## Question

A 3d¹ ion sits on a tetragonal site. Its unpaired electron occupies $d_{xy}$, and its nucleus has spin $\mathbf I$ and g-factor $g_N$.

(a) Write the hyperfine operator and its contact part in terms of a constant $\kappa$. [4]
(b) Find the first-order anisotropic coupling. [3]
(c) Find the g-shifts to first order in the spin-orbit coupling. [4]
(d) Find the hyperfine terms linear in the spin-orbit coupling, and assemble $A_\parallel$ and $A_\perp$. [7]
(e) Evaluate the result for a model vanadium(IV) centre in a memory oxide. [2]

## Premises and conventions

- The five d orbitals are pure and share one radial function. The spin is $S=\tfrac12$, and $\mathbf s$, $\mathbf l$, $\mathbf I$ are in units of $\hbar$.
- The ground orbital is $|0\rangle=|xy\rangle$. The orbital $x^2-y^2$ lies higher by $\Delta_1$, and the degenerate pair $xz$, $yz$ by $\Delta_2$.
- The spin-orbit coupling is $\zeta\,\mathbf l\cdot\mathbf s$. Terms linear in $\zeta/\Delta$ and linear in the nuclear moment are kept. The nuclear Zeeman and quadrupole terms are left out.
- Closed shells enter through the contact term.
- The electron moment is $-\mu_B(\mathbf l+g_e\mathbf s)$ with $g_e>0$, the nuclear moment is $g_N\mu_N\mathbf I$, and $\Delta g=g-g_e$. The spin Hamiltonian contains $+\mathbf S\cdot\mathbf A\cdot\mathbf I$, with $\parallel$ along $z$.

## (a) Operator and contact constant

Define

$$P=\frac{\mu_0}{4\pi}\,g_e\mu_B g_N\mu_N\langle r^{-3}\rangle .$$

The orbital current and the spin dipole of the d electron give, after the radial average,

$$H_{d}=P\left[\frac{2}{g_e}\,\mathbf l\cdot\mathbf I+\sum_{ij}T_{ij}s_iI_j\right],\qquad T_{ij}=3\hat r_i\hat r_j-\delta_{ij}.$$

The factor $2/g_e$ appears because the orbital term carries $2\mu_B$ where the spin term carries $g_e\mu_B$.

The Fermi contact interaction, summed over all electrons, is

$$H_c=\frac{\mu_0}{4\pi}\,\frac{8\pi}{3}\,g_e\mu_Bg_N\mu_N\sum_i\delta(\mathbf r_i)\,\mathbf s_i\cdot\mathbf I .$$

By the Wigner-Eckart theorem, $\sum_i\delta(\mathbf r_i)\mathbf s_i$ acts within the ground spin multiplet as $\mathbf S$ times $\langle\sum_i\delta(\mathbf r_i)s_{zi}\rangle/S$, the expectation value being taken at $M_S=S$. With

$$\chi=\frac{4\pi}{S}\Big\langle\sum_i\delta(\mathbf r_i)s_{zi}\Big\rangle$$

the contact coupling is isotropic:

$$A_c=\frac{\mu_0}{4\pi}g_e\mu_Bg_N\mu_N\,\frac{2}{3}\chi\equiv-\kappa P,\qquad \boxed{\kappa=-\frac{2}{3}\,\frac{\chi}{\langle r^{-3}\rangle}}$$

In terms of the spin densities at the nucleus, $\langle\sum_i\delta(\mathbf r_i) s_{zi}\rangle=\tfrac12[\rho_\uparrow(0)-\rho_\downarrow(0)]$. For $S=\tfrac12$ this gives $\chi=4\pi[\rho_\uparrow(0)-\rho_\downarrow(0)]$. A d orbital vanishes at $r=0$, so in a single determinant of atomic orbitals $\chi$ comes from s shells whose up and down densities differ. This is core polarisation. If the down density at the nucleus is the larger, $\chi<0$ and $\kappa>0$.

## (b) First-order anisotropic coupling

On the unit sphere, normalised to a mean square of 1, the orbitals needed are

$$|xy\rangle=\sqrt{15}\,xy,\quad |x^2-y^2\rangle=\tfrac{\sqrt{15}}2(x^2-y^2),\quad |xz\rangle=\sqrt{15}\,xz,\quad |yz\rangle=\sqrt{15}\,yz .$$

The spherical averages are $\overline{x^2y^2}=1/15$, $\overline{x^2y^2z^2}=1/105$ and $\overline{x^4y^2}=1/35$. Hence

$$\langle T_{zz}\rangle=15\left(\frac{3}{105}-\frac1{15}\right)=-\frac47,\qquad \langle T_{xx}\rangle=\langle T_{yy}\rangle=15\left(\frac{3}{35}-\frac1{15}\right)=\frac27 .$$

The off-diagonal averages vanish by parity in $x$, $y$ or $z$. The real orbital $|xy\rangle$ has $\langle\mathbf l\rangle=0$, so the orbital term gives nothing in first order.

## (c) g-shifts

Applying $\mathbf l=-i\,\mathbf r\times\nabla$ to $|xy\rangle$ gives

$$l_z|xy\rangle=-2i|x^2-y^2\rangle,\qquad l_x|xy\rangle=i|xz\rangle,\qquad l_y|xy\rangle=-i|yz\rangle .$$

For two perturbations $V_1$ and $V_2$, the second-order cross term is

$$H_{\rm eff}=-\sum_n\frac{\langle0|V_1|n\rangle\langle n|V_2|0\rangle+\langle0|V_2|n\rangle\langle n|V_1|0\rangle}{\Delta_n}.$$

Take $V_1=\zeta\,\mathbf l\cdot\mathbf s$ and $V_2=\mu_B\mathbf l\cdot\mathbf B$. Each excited orbital is reached by one component of $\mathbf l$, so the tensor is diagonal:

$$\Delta g_{ii}=-2\zeta\sum_n\frac{|\langle n|l_i|0\rangle|^2}{\Delta_n},\qquad \Delta g_\parallel=-\frac{8\zeta}{\Delta_1},\qquad \Delta g_\perp=-\frac{2\zeta}{\Delta_2}.$$

The spin Zeeman term does not connect different orbitals, so it adds no cross term.

## (d) Hyperfine terms linear in $\zeta$

**Orbital term.** Replacing $\mu_B\mathbf l\cdot\mathbf B$ by $(2/g_e)P\,\mathbf l\cdot\mathbf I$ in the calculation of part (c) gives at once

$$A^{\rm orb}_{ii}=\frac{2}{g_e}P\,\Delta g_{ii}.$$

**Dipolar term.** Now $V_2=P\sum_{ij}T_{ij}s_iI_j$. Between real orbitals $l_k$ is imaginary and antisymmetric, while $T_{ij}$ is real and symmetric. The two orderings therefore combine into a commutator, and $[s_k,s_i]=i\sum_m\epsilon_{kim}s_m$ yields

$$A^{\rm cross}_{mj}=-i\zeta P\sum_{n}\sum_{ki}\epsilon_{kim}\frac{\langle0|l_k|n\rangle\langle n|T_{ij}|0\rangle}{\Delta_n}.$$

The orbital $x^2-y^2$ contributes nothing. By parity its one candidate is $T_{xy}$, whose element is proportional to $\overline{x^2y^2(x^2-y^2)}=0$. The other two orbitals have

$$\langle xz|T_{yz}|xy\rangle=\langle yz|T_{xz}|xy\rangle=45\,\overline{x^2y^2z^2}=\frac37,$$

and their remaining elements vanish by parity. From part (c), $\langle xy|l_x|xz\rangle=-i$ and $\langle xy|l_y|yz\rangle=i$. The contributions are:

| Excited orbital | to $A_{xx}$ | to $A_{yy}$ | to $A_{zz}$ |
|---|---|---|---|
| $xz$ | 0 | $+\frac37\zeta P/\Delta_2$ | $-\frac37\zeta P/\Delta_2$ |
| $yz$ | $+\frac37\zeta P/\Delta_2$ | 0 | $-\frac37\zeta P/\Delta_2$ |

With $\zeta/\Delta_2=-\Delta g_\perp/2$,

$$A^{\rm cross}_\parallel=\frac37P\,\Delta g_\perp,\qquad A^{\rm cross}_\perp=-\frac3{14}P\,\Delta g_\perp .$$

**Contact term.** The orbital part of $H_c$ is invariant under the site symmetry. The states reached by $\mathbf l\cdot\mathbf s$ have orbital parts of other symmetry types than the ground state, so this cross term is zero.

**Sum.** Adding all parts gives

$$A_\parallel=P\left[-\kappa-\frac47+\frac2{g_e}\Delta g_\parallel+\frac37\Delta g_\perp\right],\qquad A_\perp=P\left[-\kappa+\frac27+\left(\frac2{g_e}-\frac3{14}\right)\Delta g_\perp\right].$$

Setting $2/g_e=1$ in the orbital terms gives the Abragam-Pryce form:

$$\boxed{A_\parallel=P\left[-\kappa-\frac47+\Delta g_\parallel+\frac37\Delta g_\perp\right],\qquad A_\perp=P\left[-\kappa+\frac27+\frac{11}{14}\Delta g_\perp\right]}$$

This replacement changes each component by $P(1-2/g_e)\Delta g_{ii}$.

**Ground orbital $x^2-y^2$.** A rotation by 45° about $z$ interchanges $xy$ and $x^2-y^2$ up to a sign and leaves an axial tensor unchanged. The same formulas therefore hold for one electron in $x^2-y^2$, with $\Delta_1$ and $\Delta_2$ measured from that orbital.

**Isotropic part.** The dipolar contributions cancel in the trace, which leaves

$$\frac{A_\parallel+2A_\perp}{3}=P\left[-\kappa+\frac{\Delta g_\parallel+2\Delta g_\perp}{3}\right].$$

## (e) Numerical illustration

The model centre has the 3d¹ configuration and an $xy$ ground orbital. All its parameters are assumed:

- $g_N=$ 1.5, $\langle r^{-3}\rangle=$ 3 $a_0^{-3}$ and $\chi=$ −3 $a_0^{-3}$;
- $\zeta=$ 20 meV, $\Delta_1=$ 2 eV and $\Delta_2=$ 1.6 eV.

| Quantity | Value |
|---|---|
| $\kappa$ | 0.667 |
| $P/h$ | 430 MHz |
| $\Delta g_\parallel$ | −0.0800 |
| $\Delta g_\perp$ | −0.0250 |
| $A_\parallel/h$ | −571 MHz |
| $A_\perp/h$ | −172 MHz |
| $(A_\parallel+2A_\perp)/3h$ | −305 MHz |

These values use the boxed formulas. Setting $2/g_e=1$ has shifted $A_\parallel/h$ by −0.040 MHz and $A_\perp/h$ by −0.012 MHz. Both components are negative in this model, and $A_\parallel$ is the larger in magnitude: the dipolar term $-\tfrac47P$ adds to the contact term $-\kappa P$ along $z$, while $+\tfrac27P$ opposes it in the plane.

The hyperfine couplings $A_\parallel/h$ and $A_\perp/h$ and their isotropic part are plotted against $\kappa$, with $P$, $\Delta g_\parallel$ and $\Delta g_\perp$ held at the values in the table. The three lines are parallel, so the contact term shifts all couplings equally and leaves the anisotropy unchanged. $A_\perp$ changes sign at $\kappa=$ 0.266, below the model value of 0.667, while $A_\parallel$ is negative over the whole range shown.

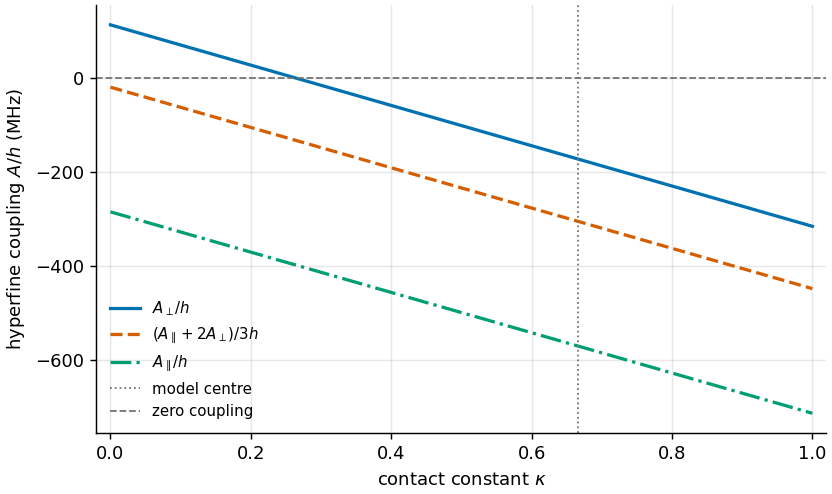

